# Fragment gaps and bond energies from trans-bent Si₂H₂ and Ge₂H₂

**Model.** Two identical fragments, AH₂ or AH, at fixed A–A distance tilt trans by $\varphi$ from the A–A axis, with $c=\cos\varphi\ge0$. Each has a lone-pair orbital at energy zero and, in the bending plane, a p orbital at $\delta>0$. Total energies are sums of occupied orbital energies, so $\delta$ is the singlet–triplet gap of AH₂ or the doublet–quartet gap of AH, positive for a low-spin ground state.

With $t_\sigma,t_\pi>0$, the assumed Hückel levels are $\sigma$ at $-t_\sigma c$ and $\pi^*$ at $\delta+t_\pi c$, both taken as unmixed, while $\sigma^*$ and $\pi$ mix through

$$H=\begin{pmatrix}t_\sigma c&v\\ v&\delta-t_\pi c\end{pmatrix},\qquad v=\tfrac12(t_\sigma+t_\pi)\sin\varphi .$$

The summed gap is $\Delta=2\delta$, and the $\sigma+\pi$ bond energy is $E=2(t_\sigma+t_\pi)$. In HAAH, singly occupied perpendicular p orbitals add a bond of angle-independent energy $P=2t_\pi$; in H₂AAH₂, $P=0$.

**Carter–Goddard–Malrieu–Trinquier criterion.** In this model:

1. For $\Delta\le E$, the unbent form dissociates to ground fragments at a cost $E+P-\Delta$. For $\Delta>E$, its $\sigma+\pi$ bond is lost.
2. The molecule bends when $\Delta>E/2$, to $c_0=\cos\varphi_0=E/2\Delta$, with dissociation energy $D=P+\Delta c_0^2$.
3. For $\tfrac12\le c_0<1$, the unbent form lies $B=\Delta(1-c_0)^2$ above the minimum.

**Problem.** Infer $\delta$, $E$ and $P$ from these data, made for the exercise, with independent standard errors.

| | $\varphi_0$ (degrees) | $B$ (eV) | $D$ (eV) |
|---|---|---|---|
| Si₂H₂ | 54 ± 1 | 0.70 ± 0.02 | 2.50 ± 0.05 |
| Ge₂H₂ | 57 ± 1 | 0.90 ± 0.02 | 2.20 ± 0.05 |

**Solution.** Both angles satisfy $\tfrac12<c_0<1$, so statements 2 and 3 invert to

$$\Delta=\frac{B}{(1-c_0)^2},\qquad E=2\Delta c_0,\qquad P=D-\Delta c_0^2 .$$

The model's parameters are:

| | $\delta$ (eV) | $E$ (eV) | $P$ (eV) | $\Delta/E$ |
|---|---|---|---|---|
| Si₂H₂ | 2.06 ± 0.15 | 4.84 ± 0.47 | 1.08 ± 0.18 | 0.851 ± 0.020 |
| Ge₂H₂ | 2.17 ± 0.15 | 4.73 ± 0.44 | 0.91 ± 0.16 | 0.918 ± 0.025 |

**Proof of the criterion.** The lower eigenvalue of $H$ is

$$\varepsilon=\tfrac12[\delta+(t_\sigma-t_\pi)c]-\tfrac14R,\qquad R=\sqrt{\Delta^2+E^2-2\Delta Ec}.$$

Filling this level and $\sigma$ gives the energy $U-P$ relative to ground fragments, where

$$U=2\varepsilon-2t_\sigma c=\tfrac12(\Delta-Ec-R).$$

At $c=1$, $R=|E-\Delta|$. Thus $U=\Delta-E$ for $\Delta\le E$; for $\Delta>E$, $\sigma^*$ is filled instead of $\pi$ and $U=0$. This proves statement 1.

The slope

$$\frac{dU}{dc}=\frac E2\left(\frac\Delta R-1\right)$$

increases with $c$ and vanishes at $R=\Delta$, that is, at $c=E/2\Delta$. The minimum is therefore bent if $\Delta>E/2$, with $U=-\Delta c_0^2$, and unbent otherwise. Subtracting the two energies gives $B=\Delta-2\Delta c_0+\Delta c_0^2$, completing statements 2 and 3.

The plot below shows $U-P$ against $\varphi$ for both molecules, with $\delta$, $E$ and $P$ fixed at their inferred values. Since $\Delta>E/2$, the unbent form is a maximum, and the energy falls by $B$ to a minimum at $\varphi_0$ = 54° for Si₂H₂ and 57° for Ge₂H₂. The minima lie $D$ = 2.50 eV and 2.20 eV below the ground fragments, so Ge₂H₂ gains more from bending but is the more weakly bound.

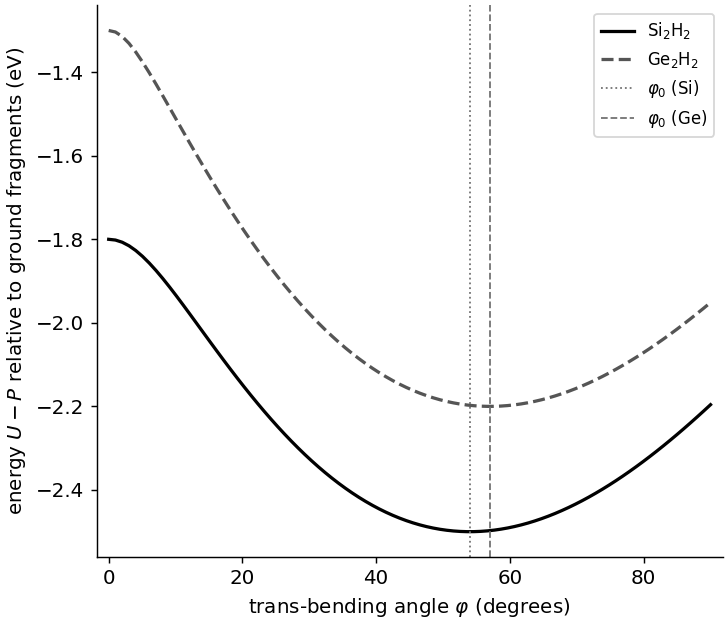

The threshold $\tfrac12$ depends on the assumed coupling. For $\Delta<E$, replacing $v$ by $\lambda v$ gives $d^2U/d\varphi^2=E-\lambda^2E^2/[2(E-\Delta)]$ at $\varphi=0$, which changes sign at $\Delta/E=1-\lambda^2/2$.

**Error propagation.** Differentiating the inversion formulas, with angles in radians and $\sin\varphi_0/(1-c_0)=\cot(\varphi_0/2)$, gives

$$\frac{d\delta}{\delta}=\frac{dB}{B}-2\cot\frac{\varphi_0}{2}\,d\varphi_0,$$

$$\frac{dE}{E}=\frac{dB}{B}-\left(2\cot\frac{\varphi_0}{2}+\tan\varphi_0\right)d\varphi_0,$$

$$dP=dD-\Delta c_0^2\left[\frac{dB}{B}-2\left(\cot\frac{\varphi_0}{2}+\tan\varphi_0\right)d\varphi_0\right].$$

To first order, the independent contributions add in quadrature, giving the tabulated errors. For both molecules the angle contributes more than $B$ to the error of $\delta$.

In $\Delta/E=1/(2c_0)$ the energy data cancel, leaving the relative error $\tan\varphi_0\,d\varphi_0$. Both ratios lie more than three standard errors inside the interval from $\tfrac12$ to 1. The Ge ratio exceeds the Si ratio by 0.067 ± 0.032, more than twice the error, whereas the gap difference, 0.11 ± 0.21 eV, is unresolved.